# Does a molecule desorb at the same rate from a crowded surface?

Dear colleague,

Your uptake curves for weakly bound TiCl$_4$ on dehydroxylated silica are to be compared with the reversible Langmuir law. That law assumes that an adsorbed molecule does not feel its neighbours. Here is what changes when it does.

**Where the assumption enters**

Let $\theta$ be the fraction of occupied sites, $p$ the constant pressure, and $k_a$ and $k_d$ the adsorption and desorption constants at fixed temperature $T$. Each molecule takes one site and leaves intact. The balance is

$$\frac{d\theta}{dt}=k_a p\,(1-\theta)-k_d\,\theta .$$

Treating $k_d$ as independent of $\theta$ makes this equation linear. For a bare start, $\theta(0)=0$, its solution is

$$\theta_0(t)=\theta_e\left(1-e^{-\lambda t}\right),\qquad \lambda=k_a p+k_d,\qquad \theta_e=\frac{k_a p}{\lambda}.$$

**Dropping it**

Suppose the occupied sites are randomly distributed, and the neighbours raise the energy of an adsorbed molecule by $w\theta$ on average. Positive $w$ means repulsion. Suppose also that they leave the transition state for desorption, the prefactor and $k_a$ unchanged. The desorption barrier then falls by $w\theta$, and the Arrhenius law gives

$$\frac{d\theta}{dt}=k_a p\,(1-\theta)-k_d\,\theta\,e^{\varepsilon\theta},\qquad \varepsilon=\frac{w}{k_BT},$$

where $k_d$ now denotes the desorption constant at vanishing coverage.

For small $|\varepsilon|$, put $e^{\varepsilon\theta}= 1+\varepsilon\theta+O(\varepsilon^2)$ and $\theta=\theta_0+\varepsilon\theta_1+O(\varepsilon^2)$. The terms of first order in $\varepsilon$ give

$$\frac{d\theta_1}{dt}=-\lambda\theta_1-k_d\theta_0^2,\qquad \theta_1(0)=0 .$$

With $\tau=\lambda t$ and $k_d/\lambda=1-\theta_e$, the integrating factor $e^{\tau}$ yields

$$\theta_1=-\theta_e^2(1-\theta_e)\int_0^{\tau}e^{-(\tau-s)}\left(1-e^{-s}\right)^2ds .$$

Expanding the square and integrating term by term gives the first correction:

$$\boxed{\;\varepsilon\theta_1=-\frac{w}{k_BT}\,\theta_e^2(1-\theta_e)\,g(\tau),\qquad g(\tau)=1-2\tau e^{-\tau}-e^{-2\tau}\;}$$

Two properties of $g$ tell you where to look. At small $\tau$ it starts as $\tau^3/3$, so the correction is absent from the linear and quadratic parts of the early uptake. Its derivative is

$$g'(\tau)=2e^{-\tau}\left(\tau-1+e^{-\tau}\right)\ge 0,$$

because $e^{-\tau}\ge 1-\tau$. The first-order correction therefore grows steadily in magnitude and approaches its largest value at the plateau, where $g\to1$.

**How large it is**

I have no measured constants for your surface, so the following is a model of it. Take $T=$ 400 K and $p=$ 10 Pa, with assumed values $k_a=$ 0.2 Pa$^{-1}$ s$^{-1}$, $k_d=$ 2 s$^{-1}$ and a repulsion $w=$ 10 meV. Then $\lambda=$ 4 s$^{-1}$ and $\varepsilon=$ 0.290.

| Exposure | Langmuir coverage | First correction | Corrected coverage |
|---|---:|---:|---:|
| 0.5 s | 0.432 | −0.0160 | 0.416 |
| Plateau | 0.500 | −0.0363 | 0.464 |

At the plateau the correction lowers the Langmuir coverage by 7.25 percent. Solving the full steady-state equation numerically, without expanding the exponential, gives a plateau of 0.466. The first-order result differs from this by less than a tenth of the correction itself. These sizes belong to the assumed parameters; a measured $w$ would replace the assumed one in the boxed formula.

The uptake curves start together and then separate towards different plateaus, with repulsion lowering the coverage and attraction raising it. Plotted against time are the Langmuir coverage $\theta_0$ and the corrected coverage $\theta_0+\varepsilon\theta_1$ for $w=\pm$ 10 meV. The other parameters are fixed at $T=$ 400 K, $p=$ 10 Pa, $k_a=$ 0.2 Pa$^{-1}$ s$^{-1}$ and $k_d=$ 2 s$^{-1}$.

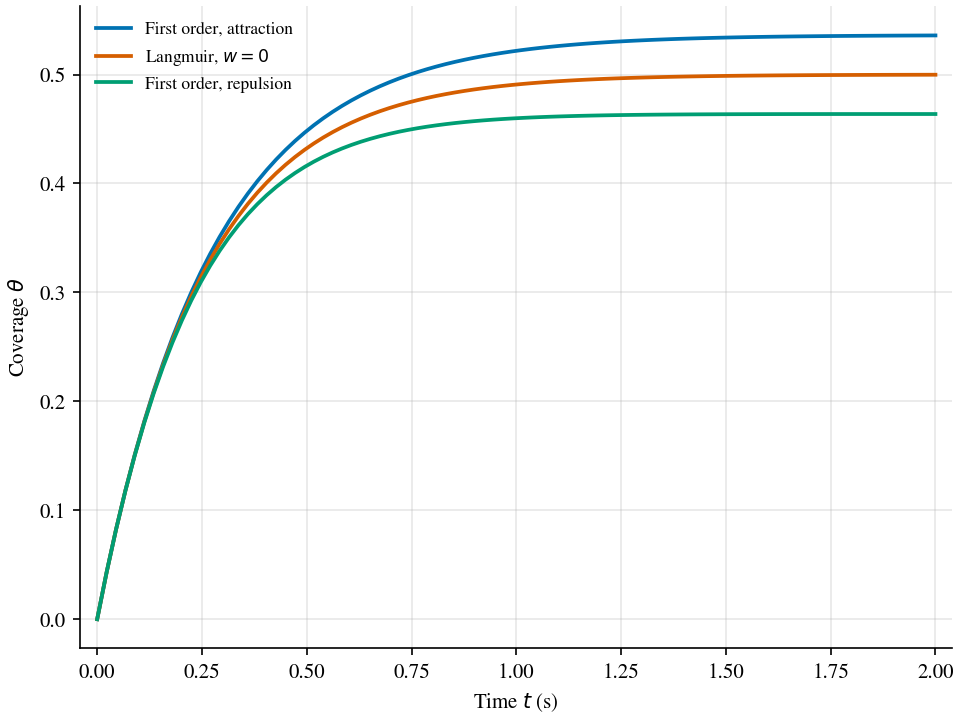

**A test on your curves**

You can look for the interaction without calibrating your signal to absolute coverage. Let the signal be $S=C\theta$, with $C$ an unknown positive constant. At $t=0$ the surface is bare, so the initial slope is $S'(0)=Ck_a p$, whatever the value of $w$.

Let $\theta_*$ be the plateau of the full equation. Linearising about it gives a late exponential approach with rate

$$\kappa=k_a p+k_d e^{\varepsilon\theta_*}(1+\varepsilon\theta_*).$$

The steady state requires $k_d e^{\varepsilon\theta_*}=k_a p(1-\theta_*)/\theta_*$. Substituting this, and writing $S_\infty=C\theta_*$, gives

$$Q=\frac{\kappa S_\infty}{S'(0)}=\frac{\kappa\theta_*}{k_a p}=1+\frac{w}{k_BT}\,\theta_*(1-\theta_*).$$

This step uses no expansion in $\varepsilon$. The Langmuir law gives $Q=1$; the model above gives $Q=$ 1.07. So take three numbers from each curve: the initial slope, the plateau and the late relaxation rate. Under the stated premises, $Q>1$ indicates repulsion and $Q<1$ attraction. If you also know $\theta_*$, the same relation gives $w$.